**The problem.** Copper lines lie in oxide and are polished with a glazed pad. The line to be annotated reads: *the asperity heights have an exponential tail of decay length $s$, so the steady dishing is $d_{ss}=s\ln S$.* Here $d$ is the depth of the copper below the oxide, and $S>1$ is the ratio of copper to oxide removal rate at equal pressure and speed. Find $S$ and $s$ from the readings below, which are made up for this exercise and rounded as data are.

| Reading | Array A | Array B |
|---|---|---|
| Copper area fraction $\rho$ | 0.50 | 0.20 |
| Final dishing $d$ (nm) | 50 | 49 |
| Final rate of oxide loss $R$ (nm/s) | 0.62 | 0.40 |
| Total oxide loss $w$ (nm) | 150 | 100 |

A blanket copper film at the same nominal pressure and speed loses $C=$ 4.00 nm/s. The standard errors are 2 nm in $d$, 0.02 nm/s in $R$ and 0.08 nm/s in $C$. They are independent; $\rho$ and $w$ are taken as exact. Array A serves for the inference, array B for a check.

**Comment 1, on "exponential tail": why no contact law is needed.** Let the pad's mean plane stay flat at height $h$ above the oxide, hence $h+d$ above the copper. Let each surface meet many asperities, with $n_0e^{-z/s}\,dz$ of them per unit area having heights between $z$ and $z+dz$, for all $z\ge h$. An asperity compressed by $u$ carries a force $f(u)$, the same on both materials. With $z=h+u$, the pressure on the oxide is

$$p_{ox}=n_0\int_h^\infty e^{-z/s}f(z-h)\,dz=A\,e^{-h/s},\qquad A=n_0\int_0^\infty e^{-u/s}f(u)\,du .$$

The law $f$ enters through $A$, which must be finite and positive. Replacing $h$ by $h+d$ gives $p_{Cu}=p_{ox}\,e^{-d/s}$. The ratio $e^{d/s}$ is thus oxide pressure over copper pressure.

**Comment 2, on "so": where the load went.** The nominal pressure $P$ is the area average of the local ones:

$$P=(1-\rho)\,p_{ox}+\rho\,p_{Cu}\quad\Rightarrow\quad p_{ox}=\frac{P}{1-\rho+\rho e^{-d/s}} .$$

Doubling $P$ at fixed $d$ doubles $p_{ox}$, which lowers the pad by $s\ln 2$ and leaves the pressure ratio unchanged. The exponential form must hold down to the lowest $h$ so reached.

Take Preston's law for each material: rate $=KpV$, with $V$ the sliding speed and $K$ a constant. Then $S=K_{Cu}/K_{ox}$. In the steady state both surfaces recede equally fast, so $K_{Cu}e^{-d/s}=K_{ox}$ and

$$d_{ss}=s\ln S .$$

Both $P$ and $\rho$ have cancelled.

**Comment 3, on "steady": how much oxide it costs.** Use the oxide loss $w$ as the clock, with $d=0$ at $w=0$. Dividing the rate of deepening by the oxide rate gives

$$\frac{dd}{dw}=S\,e^{-d/s}-1 .$$

Put $x=e^{d/s}$. Then $dx/dw=(S-x)/s$ with $x(0)=1$, so

$$d(w)=s\ln\!\left[S-(S-1)e^{-w/s}\right].$$

The dishing rises towards $s\ln S$, and the gap $S-x$ falls by a factor $e$ for each thickness $s$ of oxide lost. A pad with smaller $s$ therefore closes a given fraction of this gap with less oxide loss.

**Comment 4, on what does depend on density.** The steady depth is independent of $\rho$, but the common rate of recession is not. Inserting $e^{-d/s}=1/S$ into $R=K_{ox}p_{ox}V$, with $C=K_{Cu}PV$, gives

$$R=\frac{C}{(1-\rho)S+\rho}\quad\Rightarrow\quad S=\frac{r-\rho}{1-\rho},\qquad r=\frac{C}{R}.$$

This supplies the second equation: the steady dishing alone fixes the product $s\ln S$ and cannot separate its factors.

**Comment 5: the inversion.** Array A has $r=$ 6.45. Hence $S=$ 11.9, $L\equiv\ln S=$ 2.48, and $s=d/L=$ 20.2 nm.

The last step took the dishing of array A as steady. To remove that premise, solve $d=s\ln[S-(S-1)e^{-w/s}]$ for $s$ at the measured $w$, keeping $S$ from the final rate. The root is unique. With $y=w/s$ the right side is $w\,g(y)/y$, where $g(y)=\ln[S-(S-1)e^{-y}]$ is strictly concave and $g(0)=0$. Hence $g(y)/y$ falls with $y$, and the predicted dishing rises with $s$. The root exceeds the value above by 0.0044 nm.

The same formula tests the steadiness used for $S$. With the inferred parameters, the dishing lies below its limit by 0.011 nm in array A and 0.13 nm in array B, each less than a tenth of the reading error in $d$.

This test of steadiness is illustrated by the curve $d(w)$, plotted against oxide loss on a logarithmic scale with $S=$ 11.9 and $s=$ 20.2 nm held fixed. The dishing reaches half its limit after only 5.1 nm of oxide loss, and both readings lie where the curve has levelled off at $s\ln S$. The reading of array A fixes the height of this plateau, while that of array B was not used for the curve.

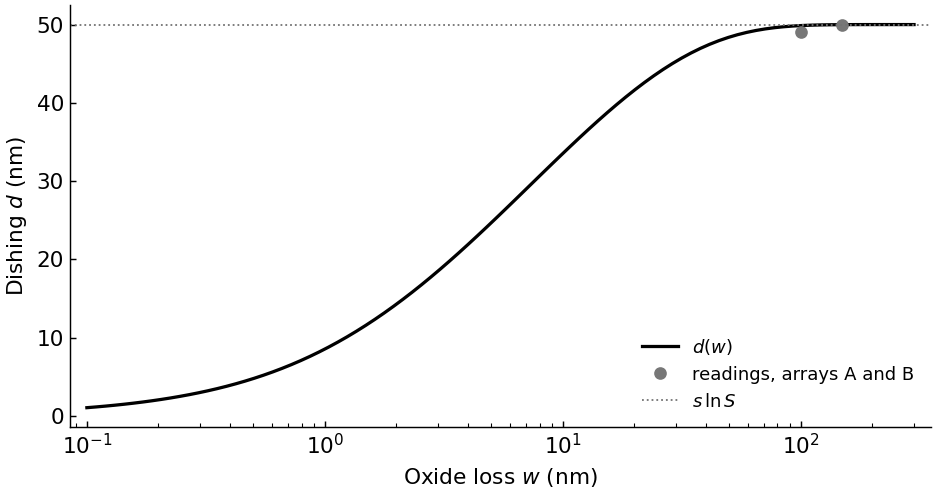

**Comment 6: how the errors carry through.** To first order, $\delta L=\delta r/(r-\rho)$ and $\delta r/r=\delta C/C-\delta R/R$. Independent errors then give

$$\sigma_L=\frac{r}{r-\rho}\sqrt{\left(\frac{\sigma_C}{C}\right)^2+\left(\frac{\sigma_R}{R}\right)^2},\qquad \sigma_S=S\,\sigma_L,$$

$$\frac{\sigma_s}{s}=\sqrt{\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_L}{L}\right)^2}.$$

The numbers are $\sigma_L=$ 0.0411, $\sigma_S=$ 0.49 and $\sigma_s=$ 0.87 nm. The relative error of $S$ is $\sigma_L$, and it reaches $s$ divided by $L$. The two terms under the last root are the squares of 4.0 % for the depth and 1.7 % for the logarithm. The depth reading thus contributes more to the error of $s$.

**Comment 7: the two results are not independent.** An error $\delta L$ shifts $s$ by $-s\,\delta L/L$, so the covariance of $s$ and $L$ is $-s\sigma_L^2/L$. This matters in a prediction. Suppose a second slurry has exactly half the selectivity and leaves $s$ unchanged. Its steady dishing is

$$d'=s(L-\ln 2)=d\left(1-\frac{\ln 2}{L}\right),$$

$$\sigma_{d'}^2=\left(1-\frac{\ln 2}{L}\right)^2\sigma_d^2+\left(\frac{d\ln 2}{L^2}\right)^2\sigma_L^2 .$$

This gives $d'=$ 36.0 nm with error 1.46 nm. Treating $s$ and $L$ as independent would give an error of 1.77 nm, which is too large because it drops the negative covariance.

**Comment 8: the check on array B.** The inferred $S$ predicts a final rate of 0.411 nm/s at $\rho=$ 0.20, against the reading 0.40 nm/s. The difference is smaller than the reading error. The steady dishing should equal that of array A; the two readings differ by 1.0 nm, less than the standard error $\sqrt2\,\sigma_d=$ 2.83 nm of a difference. Array B therefore agrees with both halves of the result: a depth independent of density and a rate that depends on it.

**Answer.** $S=$ 11.9 ± 0.49 and $s=$ 20.2 ± 0.87 nm, under the premises of a flat pad plane, an exponential height tail, a common asperity force law and Preston's law.